\section*{Question}

\textbf{Which way, and how far, does polishing non-uniformity move when I change one setting?}

I am modelling chemically limited copper removal in chemical-mechanical polishing by a local rate $R\propto V^n$, where $V$ is the sliding speed of the pad over the wafer and the exponent is assumed to be $n=0.2$. The wafer has radius $a=150$ mm, and its centre sits $e=200$ mm from the platen axis. The platen turns at 100 rpm and the wafer at 60 rpm, in the same sense.

Does the edge polish faster or slower than the centre? What happens to the difference if I change the exponent, the wafer speed, the platen speed, both speeds, the offset or the pressure? And would a saturating rate law with the same local exponent give the same answer?

\section*{Answer}

In your model the edge is faster, by 0.0917\,\%. To leading order this excess is proportional to the square of the exponent, to the square of the relative speed mismatch and to $(a/e)^2$.

\subsection*{Premises and kinematics}

Let pad and wafer rotate rigidly about fixed parallel axes, with constant angular velocities $\omega_p>0$ and $\omega_w\neq0$, counted positive in the same sense. The whole wafer lies on the pad. Pressure $p$, temperature and slurry composition are uniform, and
\begin{equation}
R=K(p)\left(\frac{V}{V_*}\right)^{n},
\label{law}
\end{equation}
with $n$ independent of $p$. The constant $V_*$ is fixed at the sliding speed of the wafer centre in your baseline setting. All numbers below belong to this model.

Let $\mathbf e$ point from the platen axis to the wafer centre, and $\mathbf r$ from there to a point of the wafer, at an angle $\theta$ to $\mathbf e$. The pad moves relative to that point with velocity
\begin{equation}
\mathbf V=\hat{\mathbf z}\times\left[\omega_p(\mathbf e+\mathbf r)-\omega_w\mathbf r\right].
\end{equation}
Its magnitude obeys
\begin{equation}
V^2=V_0^2\left(1+2x\cos\theta+x^2\right),\qquad
V_0=\omega_p e,\qquad
x=\left|1-\frac{\omega_w}{\omega_p}\right|\frac{r}{e},
\label{speed}
\end{equation}
where for $\omega_w>\omega_p$ the origin of $\theta$ is shifted by $\pi$. The angle advances uniformly, so an average over one wafer turn, written $\langle\cdot\rangle$, is an average over $\theta$.

Call $X$ the value of $x$ at $r=a$, and require $X<1$. Your baseline has $X=0.300$. Define the signed non-uniformity as
\begin{equation}
N=\frac{\langle R\rangle_{r=a}}{R_{r=0}}-1,
\end{equation}
so that $N>0$ means a fast edge.

\subsection*{Sign and size by reasoning}

Equation \eqref{speed} says that $V/V_0=|1+x\exp(i\theta)|$. For $x<1$ its logarithm has the expansion
\begin{equation}
u=\ln\frac{V}{V_0}=x\cos\theta-\frac{x^2}{2}\cos2\theta+\dots
\end{equation}
Every term averages to zero, so $\langle u\rangle=0$: the geometric mean of the sliding speed is the same at every radius. The mean square is $\langle u^2\rangle=x^2/2+O(x^4)$.

Write the rate relative to the centre as a smooth function $g(u)$, with $g(0)=1$. In its Taylor expansion the linear term drops out on averaging. The average is also even in $x$, because reversing the sign of $x$ amounts to shifting $\theta$ by $\pi$. Hence
\begin{equation}
N=\frac{g''(0)}{4}X^2+O(X^4).
\label{curv}
\end{equation}
The power law has $g=\exp(nu)$. This is convex, so Jensen's inequality gives $N>0$ for $n\neq0$ and $0<X<1$. Its curvature is $g''(0)=n^2$, and to leading order
\begin{equation}
N\simeq\frac{n^2}{4}\left(1-\frac{\omega_w}{\omega_p}\right)^2\frac{a^2}{e^2}.
\label{lead}
\end{equation}
The centre rate, by contrast, is proportional to $K(p)(\omega_p e/V_*)^n$. Each prediction below starts from the baseline.

\begin{enumerate}
\item \textbf{Larger exponent.} Doubling $n$ to an assumed 0.4 should multiply $N$ by 4.0. Preston's law, with an assumed $n=1$, should multiply it by 25. The centre rate stays fixed, since $V_0=V_*$.

\item \textbf{Wafer speed.} Slowing the wafer to 20 rpm doubles the mismatch and should multiply $N$ by 4.0. At 100 rpm the sliding speed is $V_0$ everywhere and $N$ vanishes. At 140 rpm the mismatch has its original size and the opposite sign, so the original fast edge returns. None of these changes affects the centre rate.

\item \textbf{Faster platen.} Going to 120 rpm widens the mismatch and should multiply $N$ by 1.56. The logarithmic sensitivity from \eqref{lead} is
\begin{equation}
\frac{\partial\ln N}{\partial\ln\omega_p}\simeq\frac{2\omega_w}{\omega_p-\omega_w},
\end{equation}
which is 3.0 at the baseline, against 0.2 for the centre rate.

\item \textbf{Both speeds doubled.} Their ratio is unchanged, so $N$ is unchanged, while every rate rises by the factor $2^n$.

\item \textbf{Larger offset.} Moving the wafer out to $e=250$ mm lowers $X$ and should multiply $N$ by 0.64. It also raises $V_0$, and with it the centre rate.

\item \textbf{Pressure.} The factor $K(p)$ cancels from $N$, so a uniform change of pressure has no effect on it.
\end{enumerate}

\subsection*{The full average}

To calculate the changes to all orders in $x$, factorise the power and expand each factor binomially:
\begin{equation}
\left(\frac{V}{V_0}\right)^n
=\left[1+x\exp(i\theta)\right]^{n/2}\left[1+x\exp(-i\theta)\right]^{n/2}
=\sum_{k,l\ge0}\binom{n/2}{k}\binom{n/2}{l}x^{k+l}\exp[i(k-l)\theta].
\end{equation}
Both series converge absolutely for $x<1$, so we may average term by term, which keeps the terms with $k=l$. In terms of the rising factorial $(b)_k=b(b+1)\cdots(b+k-1)$, the binomial coefficient is $(-1)^k(-n/2)_k/k!$. The sum is therefore Gauss's hypergeometric series:
\begin{equation}
\frac{\langle R\rangle}{R_{r=0}}
=\sum_{k\ge0}\binom{n/2}{k}^2x^{2k}
={}_2F_1\!\left(-\frac n2,-\frac n2;1;x^2\right)
=1+\frac{n^2x^2}{4}+\frac{n^2(2-n)^2x^4}{64}+\dots
\label{full}
\end{equation}
No coefficient is negative, so the averaged rate rises monotonically from centre to edge, and $N$ measures its whole range.

Taking out the leading term gives
\begin{equation}
N=\frac{n^2X^2}{4}\,G,\qquad
G=1+\sum_{k\ge2}\frac{X^{2k-2}}{k^2}\prod_{j=1}^{k-1}\left(1-\frac{n}{2j}\right)^2 .
\end{equation}
For $0<n<2$ each factor in the product lies between 0 and 1 and decreases with $n$. Thus $G$ increases with $X$, decreases with $n$, and obeys
\begin{equation}
1\le G\le\frac{\mathrm{Li}_2(X^2)}{X^2},\qquad
\mathrm{Li}_2(z)=\sum_{k\ge1}\frac{z^k}{k^2}.
\end{equation}
At the baseline $X$ the upper bound is 1.023, which limits the departure from $n^2$ scaling over this whole range of exponents. For $n=0.2$ we have $G=1.019$, which raises the estimate of 0.0900\,\% from \eqref{lead} to the baseline value $N_0=0.0917$\,\%.

The behaviour of $G$ also fixes the direction of each correction. The calculated ratio $N/N_0$ must exceed the predicted one when $X$ is raised, and fall below it when $n$ is raised or $X$ is lowered to a nonzero value. In the table, the predictions come from \eqref{lead} and the calculated values from \eqref{full}; the centre rate is relative to the baseline.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $X$ & $N/N_0$ predicted & $N/N_0$ calculated & $N$ (\%) & Centre rate\\
\hline
None & 0.300 & 1 & 1 & 0.0917 & 1\\
$n=0.4$ & 0.300 & 4 & 3.98 & 0.365 & 1\\
$n=1$ & 0.300 & 25 & 24.7 & 2.26 & 1\\
Wafer at 20 rpm & 0.600 & 4 & 4.26 & 0.391 & 1\\
Wafer at 100 rpm & 0 & 0 & 0 & 0 & 1\\
Wafer at 140 rpm & 0.300 & 1 & 1 & 0.0917 & 1\\
Platen at 120 rpm & 0.375 & 1.56 & 1.58 & 0.145 & 1.037\\
Both speeds doubled & 0.300 & 1 & 1 & 0.0917 & 1.149\\
$e=250$ mm & 0.240 & 0.640 & 0.636 & 0.0583 & 1.046\\
\hline
\end{tabular}
\end{center}

Every nonzero prediction is within a tenth of the calculated value, and each correction has the direction deduced from $G$.

\subsection*{Changing the form of the law}

Finally, keep the baseline kinematics and assume instead a chemical step of fixed rate $R_c$ in series with a mechanical step of rate $\kappa V$:
\begin{equation}
\frac1R=\frac1{R_c}+\frac1{\kappa V}.
\end{equation}
Choose $R_c=K/(1-n)$ and $\kappa V_*=K/n$, with $0<n<1$. At $V_*$ this law then has the same rate and the same local exponent $d\ln R/d\ln V=n$ as \eqref{law}. Its curvature is different:
\begin{equation}
g(u)=\frac{1}{1-n+n\exp(-u)},\qquad g''(0)=n(2n-1).
\end{equation}
By \eqref{curv}, the leading term of $N$ is negative for $n<1/2$. The predicted ratio to the power-law value is $(2n-1)/n$, which is −3.0 for $n=0.2$. Averaging this $g$ numerically over $\theta$ at the edge gives $N=-0.275$\,\%, or −3.00 times the baseline.

So the edge is now the slower region. Speeds, offset and exponent set the size of the power-law non-uniformity, whereas its leading-order sign is set by the curvature of the rate as a function of $\ln V$.

The non-uniformity $N$ is plotted against wafer speed for both laws, with $n=0.2$, $a=150$ mm, $e=200$ mm and the platen at 100 rpm. It vanishes when the two speeds match, and a mismatch in either direction gives a fast edge under the power law but a slow edge, by a larger margin, under the saturating law. The leading-order estimate \eqref{lead} follows the full power-law average closely, falling slightly below it at large mismatch.

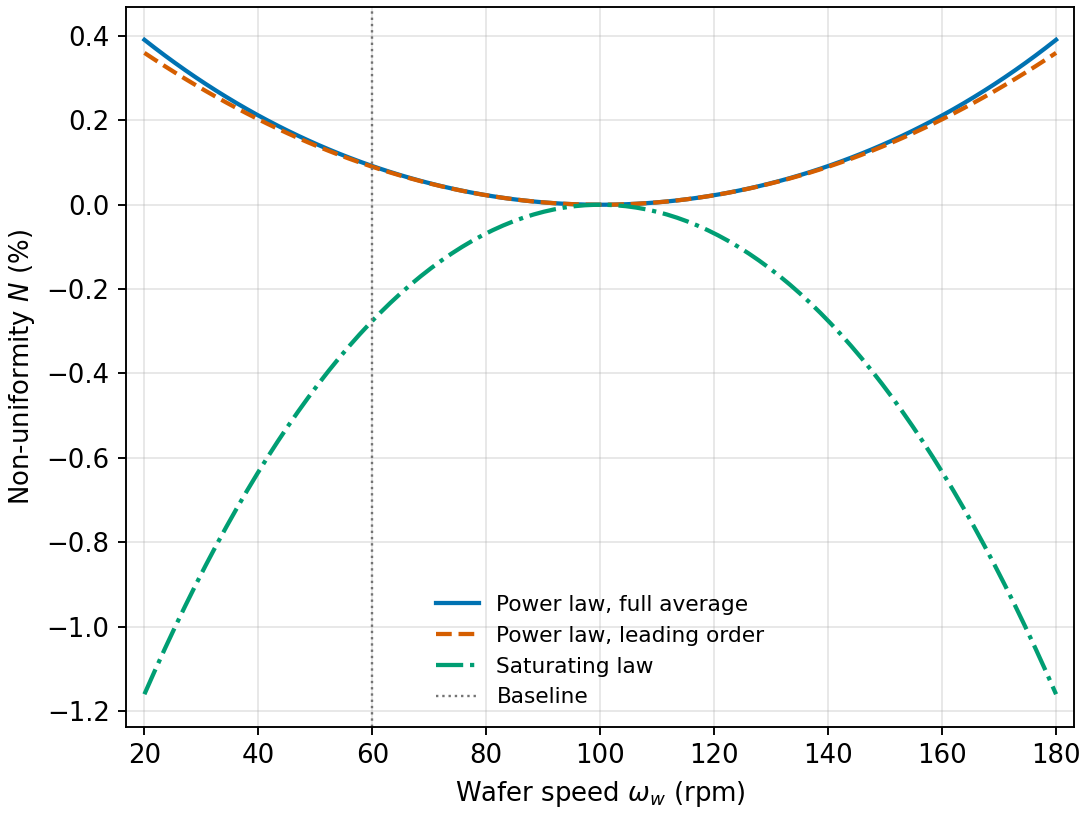

